\section*{The adjoint gradient of a pixel mask cost}

Changing one mask pixel changes the printed image at many points. This guide derives the derivative of a printing cost with respect to every pixel at once. At each \textbf{Predict} prompt, write down your answer before reading on.

\subsection*{1. Premises and conventions}

Let the mask region $M$ and the image window $D$ be bounded regions of the plane, both in wafer-scale coordinates. The mask transmission $m(y)$ is a bounded real function on $M$; a negative value means a phase shift of $\pi$. There are $K$ coherent kernels $h_k$, complex, bounded and independent of $m$, with real weights $w_k$. The field of kernel $k$ and the intensity are
\begin{equation}
E_k(x)=\int_M h_k(x-y)\,m(y)\,dy,\qquad I(x)=\sum_{k=1}^{K}w_k\,|E_k(x)|^2 .
\label{eq:image}
\end{equation}
The resist response $R(I)$ is a real function with a continuous derivative $R'(I)$. The target $T(x)$ is real, bounded and independent of $m$. The cost is
\begin{equation}
F[m]=\int_D\bigl(R(I(x))-T(x)\bigr)^2dx .
\label{eq:cost}
\end{equation}
A bar denotes the complex conjugate.

To define the gradient, replace $m$ by $m+\varepsilon\eta$, where $\eta$ is any bounded real function on $M$ and $\varepsilon$ is a real number. The gradient $G(y)=\delta F/\delta m(y)$ is the bounded real function for which
\begin{equation}
\left.\frac{d}{d\varepsilon}F[m+\varepsilon\eta]\right|_{\varepsilon=0}
=\int_M G(y)\,\eta(y)\,dy
\quad\text{for every such }\eta .
\label{eq:def}
\end{equation}
This fixes $G$ up to a set of zero area. If $G_1$ and $G_2$ both satisfy the definition, choosing $\eta=G_1-G_2$ gives $\int_M(G_1-G_2)^2dy=0$, so they agree almost everywhere.

The plan is to follow the perturbation forward from mask to field, intensity and cost, and then to rearrange the answer into the form of \eqref{eq:def}.

\subsection*{2. From mask to field}

\textbf{Predict:} does the perturbed field contain a term in $\varepsilon^2$?

It does not, because the integral in \eqref{eq:image} is linear in the mask:
\begin{equation}
E_k\;\longrightarrow\;E_k+\varepsilon e_k,\qquad
e_k(x)=\int_M h_k(x-y)\,\eta(y)\,dy .
\label{eq:field}
\end{equation}

\subsection*{3. From field to intensity}

\textbf{Predict:} expand $|E_k+\varepsilon e_k|^2$. Which part survives when you differentiate at $\varepsilon=0$?

Multiplying the perturbed field by its conjugate gives
\begin{equation}
|E_k+\varepsilon e_k|^2
=|E_k|^2+\varepsilon\bigl(\overline{E_k}e_k+E_k\overline{e_k}\bigr)+\varepsilon^2|e_k|^2 .
\end{equation}
The two terms in the bracket are conjugates of each other, so their sum is twice the real part of either one. The quadratic term has zero derivative at $\varepsilon=0$. Therefore
\begin{equation}
\left.\frac{dI(x)}{d\varepsilon}\right|_{0}
=2\,\mathrm{Re}\sum_{k=1}^{K}w_k\,\overline{E_k(x)}\,e_k(x).
\label{eq:dI}
\end{equation}
The real weights $w_k$ may stand on either side of the symbol $\mathrm{Re}$. This step supplies the first factor of 2.

\subsection*{4. From intensity to cost}

\textbf{Predict:} where does the second factor of 2 come from?

It comes from the square in the cost. At a fixed point $x$, the chain rule gives
\begin{equation}
\frac{d}{d\varepsilon}\bigl(R(I)-T\bigr)^2
=2\bigl(R(I)-T\bigr)R'(I)\,\frac{dI}{d\varepsilon}.
\label{eq:chain}
\end{equation}

We also need to take the derivative inside the integral over $D$. Since $h_k$, $m$ and $\eta$ are bounded and $M$ has finite area, $E_k$ and $e_k$ are bounded. For $|\varepsilon|\le1$ the intensity then stays in a fixed closed interval, on which the continuous functions $R$ and $R'$ are bounded. The right side of \eqref{eq:chain} is thus bounded by a constant, which is integrable over the finite area of $D$. Dominated convergence permits the exchange.

Inserting \eqref{eq:dI} gives
\begin{equation}
\left.\frac{dF}{d\varepsilon}\right|_0
=4\,\mathrm{Re}\sum_{k=1}^{K}w_k\int_D
\bigl(R(I)-T\bigr)R'(I)\,\overline{E_k(x)}\,e_k(x)\,dx .
\label{eq:forward}
\end{equation}
This is the derivative along one chosen direction $\eta$. Used in this form, it needs a new set of fields $e_k$ for each new direction.

\subsection*{5. Turning the calculation round}

\textbf{Predict:} the perturbation $\eta$ is hidden inside $e_k$. How can you bring it outside the integral over $x$?

Insert the definition of $e_k$ from \eqref{eq:field} and exchange the two integrations. The integrand is bounded on $D\times M$, which has finite measure, so Fubini's theorem applies:
\begin{equation}
\left.\frac{dF}{d\varepsilon}\right|_0
=\int_M\eta(y)\left[4\,\mathrm{Re}\sum_{k=1}^{K}w_k\int_D
\bigl(R(I)-T\bigr)R'(I)\,\overline{E_k(x)}\,h_k(x-y)\,dx\right]dy .
\end{equation}
Here $\eta(y)$ was moved outside $\mathrm{Re}$, which is allowed because $\eta$ is real. Comparison with \eqref{eq:def} identifies the bracket as the gradient:
\begin{equation}
\boxed{\;
\frac{\delta F}{\delta m(y)}
=4\,\mathrm{Re}\sum_{k=1}^{K}w_k\int_D
\bigl(R(I(x))-T(x)\bigr)R'(I(x))\,\overline{E_k(x)}\,h_k(x-y)\,dx\;}
\label{eq:result}
\end{equation}

The direction $\eta$ has disappeared. One evaluation of the right side as a function of $y$ serves every direction, and so every pixel.

\subsection*{6. Counting the work}

\textbf{Predict:} the kernel in \eqref{eq:result} has argument $x-y$, but the integration runs over $x$. Is this still a convolution?

It is, with a reflected kernel. Define
\begin{equation}
q_k(x)=\bigl(R(I(x))-T(x)\bigr)R'(I(x))\,\overline{E_k(x)},\qquad
\tilde h_k(r)=h_k(-r),
\end{equation}
with $q_k=0$ outside $D$. Then
\begin{equation}
\int_D q_k(x)\,h_k(x-y)\,dx=\int q_k(x)\,\tilde h_k(y-x)\,dx=(\tilde h_k*q_k)(y).
\end{equation}

Count each convolution as one unit and leave pointwise products and sums uncounted. The image needs $K$ convolutions, which yield the fields $E_k$. If these fields are stored, the gradient needs another $K$. The cost and its full gradient together take
\begin{equation}
C_{\mathrm{adj}}=K+K .
\end{equation}

Compare this with one-sided differences on a mask of $N$ pixels, with the whole image recomputed after each pixel change. That procedure needs the original image and $N$ perturbed ones:
\begin{equation}
C_{\mathrm{diff}}=(N+1)K,\qquad
\frac{C_{\mathrm{diff}}}{C_{\mathrm{adj}}}=\frac{N+1}{2}.
\end{equation}
The number of convolutions for the adjoint gradient does not depend on $N$.

\subsection*{7. A check you can do without kernels}

\textbf{Predict:} multiply the whole mask by $1+\varepsilon$. How does the intensity change?

The fields scale by $1+\varepsilon$, so the intensity scales by $(1+\varepsilon)^2$ and $dI/d\varepsilon=2I$ at $\varepsilon=0$. Direct differentiation of \eqref{eq:cost} gives
\begin{equation}
\left.\frac{dF}{d\varepsilon}\right|_0=4\int_D\bigl(R(I)-T\bigr)R'(I)\,I\,dx .
\label{eq:scale}
\end{equation}
Now use the gradient with $\eta=m$. Integrating \eqref{eq:result} against $m(y)$ turns $h_k(x-y)$ into $E_k(x)$, and $\sum_k w_k\overline{E_k}E_k=I$. The result is again \eqref{eq:scale}, including the factor 4.

\subsection*{8. The gradient on a pixel grid}

Let the pixels have side $\Delta$ and centres $y_j$, and sample the image at points $x_i$ with the same spacing. As the discrete model, replace both integrals by midpoint sums:
\begin{equation}
E_k(x_i)=\Delta^2\sum_j h_k(x_i-y_j)\,m_j,\qquad
F=\Delta^2\sum_i\bigl(R(I_i)-T_i\bigr)^2 .
\end{equation}

\textbf{Predict:} how many factors of $\Delta^2$ appear in $\partial F/\partial m_j$?

There are two: one from the cost sum and one from $\partial E_k(x_i)/\partial m_j=\Delta^2h_k(x_i-y_j)$. The same chain rule gives
\begin{equation}
\frac{\partial F}{\partial m_j}
=4\Delta^4\,\mathrm{Re}\sum_{k=1}^{K}w_k\sum_i
\bigl(R(I_i)-T_i\bigr)R'(I_i)\,\overline{E_k(x_i)}\,h_k(x_i-y_j).
\label{eq:pixel}
\end{equation}
This is $\Delta^2$ times the midpoint sum for $G(y_j)$. The pixel derivative therefore has the unit of area, while $G$ has no unit.

\subsection*{9. Illustration: an ArF immersion contact array}

\textbf{The optical model.} Take a square array of contacts with pitch $p=$ 125 nm, vacuum wavelength $\lambda=$ 193 nm and numerical aperture $\mathrm{NA}=$ 1.35. The model is scalar, with a thin mask and a circular pupil of unit transmission and no aberration. The illumination consists of 20 mutually incoherent source points of equal weight $w_k=1/K$. In pupil coordinates, measured in units of $\mathrm{NA}/\lambda$, they lie at
\begin{equation}
\sigma_k=\sigma(\cos\varphi_k,\sin\varphi_k),\qquad \varphi_k=\frac{\pi(2k-1)}{K},
\end{equation}
with an assumed ring radius $\sigma=$ 0.8. Each source point supplies one coherent kernel.

The periodic mask sends light into orders $n=(n_1,n_2)$, spaced in the pupil by $s=\lambda/(p\,\mathrm{NA})=$ 1.14. Oblique illumination shifts every order by $\sigma_k$. It also gives the image field a common phase factor, which drops out of $|E_k|^2$. With $P=1$ inside the unit circle and $P=0$ outside, the periodic kernel is
\begin{equation}
h_k(r)=\frac{1}{p^2}\sum_{n}P(\sigma_k+sn)\,e^{2\pi i\,n\cdot r/p}.
\end{equation}
Both $M$ and $D$ are now one cell of the array, with coordinates taken modulo $p$.

\textbf{Predict:} which orders can pass?

If $|n_1|\ge2$ or $|n_2|\ge2$, one pupil coordinate has magnitude at least $2\lambda/(p\,\mathrm{NA})-\sigma=$ 1.49. This exceeds 1, so the order is blocked. The sum over $n_1,n_2\in\{-1,0,1\}$ is enough.

\textbf{Mask and resist.} Divide the cell into $5\times5$ pixels of side $\Delta=$ 25 nm, with centres at $\Delta(j_1,j_2)$ and $j_1,j_2=-2,\dots,2$. The mask has $m=1$ on the central $3\times3$ pixels and $m=0$ elsewhere. The target $T$ has the same pattern, a square contact of side 75 nm. The resist response is the sigmoid
\begin{equation}
R(I)=\frac{1}{1+e^{-a(I-I_t)}},\qquad R'(I)=a\,R(I)\bigl(1-R(I)\bigr),
\end{equation}
with assumed slope $a=$ 20 and assumed threshold $I_t=$ 0.25. Intensity is relative to a fully clear mask, for which $I=1$.

\textbf{The image.} The discrete mask has order amplitudes $c_{n_1}c_{n_2}$, where
\begin{equation}
c_0=\frac35,\qquad c_{\pm1}=\frac{1+2\cos(2\pi/5)}{5}.
\end{equation}
At the image point $\Delta(i_1,i_2)$ the field is therefore
\begin{equation}
E_k=\sum_{n_1,n_2=-1}^{1}P(\sigma_k+sn)\,c_{n_1}c_{n_2}\,
e^{2\pi i(n_1i_1+n_2i_2)/5}.
\end{equation}
Summing the 20 intensities gives 0.442 at the contact centre and 0.249 at the corner pixel $(1,1)$. The cost is $F=$ 765 nm$^2$ per cell.

\textbf{The gradient.} Choose the pixel $(2,0)$, which lies in the opaque gap between neighbouring contacts. Periodicity changes the corresponding pixel in every cell together.

\textbf{Predict:} would a little light through this pixel raise or lower the cost?

Equation \eqref{eq:pixel} gives
\begin{equation}
\frac{\partial F}{\partial m_{(2,0)}}=\text{-380.43}\ \mathrm{nm}^2 ,
\end{equation}
or $G=$ −0.609 after division by $\Delta^2$. The sign is negative: a sufficiently small positive transmission in the gap pixel lowers the cost of this model.

The fully recomputed cost is compared with the tangent given by the adjoint gradient as $m_{(2,0)}$ varies, with all other pixels, the ring radius $\sigma=$ 0.8, the slope $a=$ 20 and the threshold $I_t=$ 0.25 held fixed. The two touch at $m_{(2,0)}=0$, where the gradient was evaluated. At full transmission, $m_{(2,0)}=1$, the cost is still below its starting value, but it has fallen by much less than the tangent predicts.

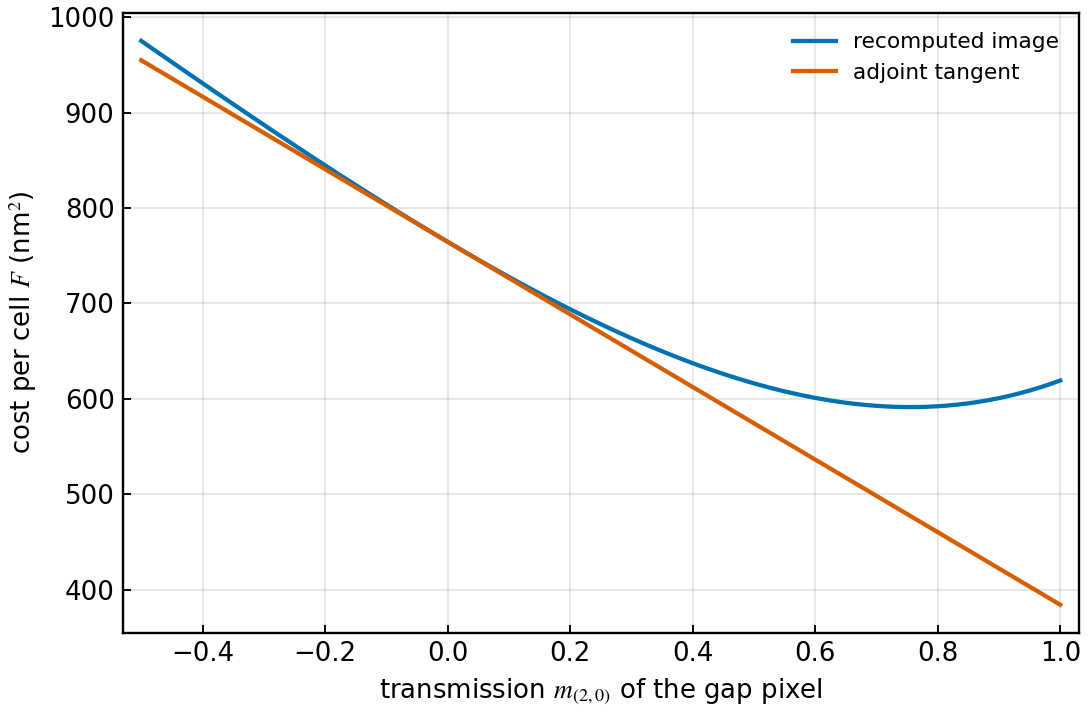

As an independent check, change the pixel by $\pm\delta$ with $\delta=$ 0.0001, recompute both images, and form the central difference:
\begin{equation}
\frac{F(\delta)-F(-\delta)}{2\delta}=\text{-380.43}\ \mathrm{nm}^2 .
\end{equation}
It agrees with the adjoint value to within a relative difference of 0.00001.

For all 25 pixels of the cell, one-sided differences would take 520 convolutions. The image and the complete adjoint gradient take 40.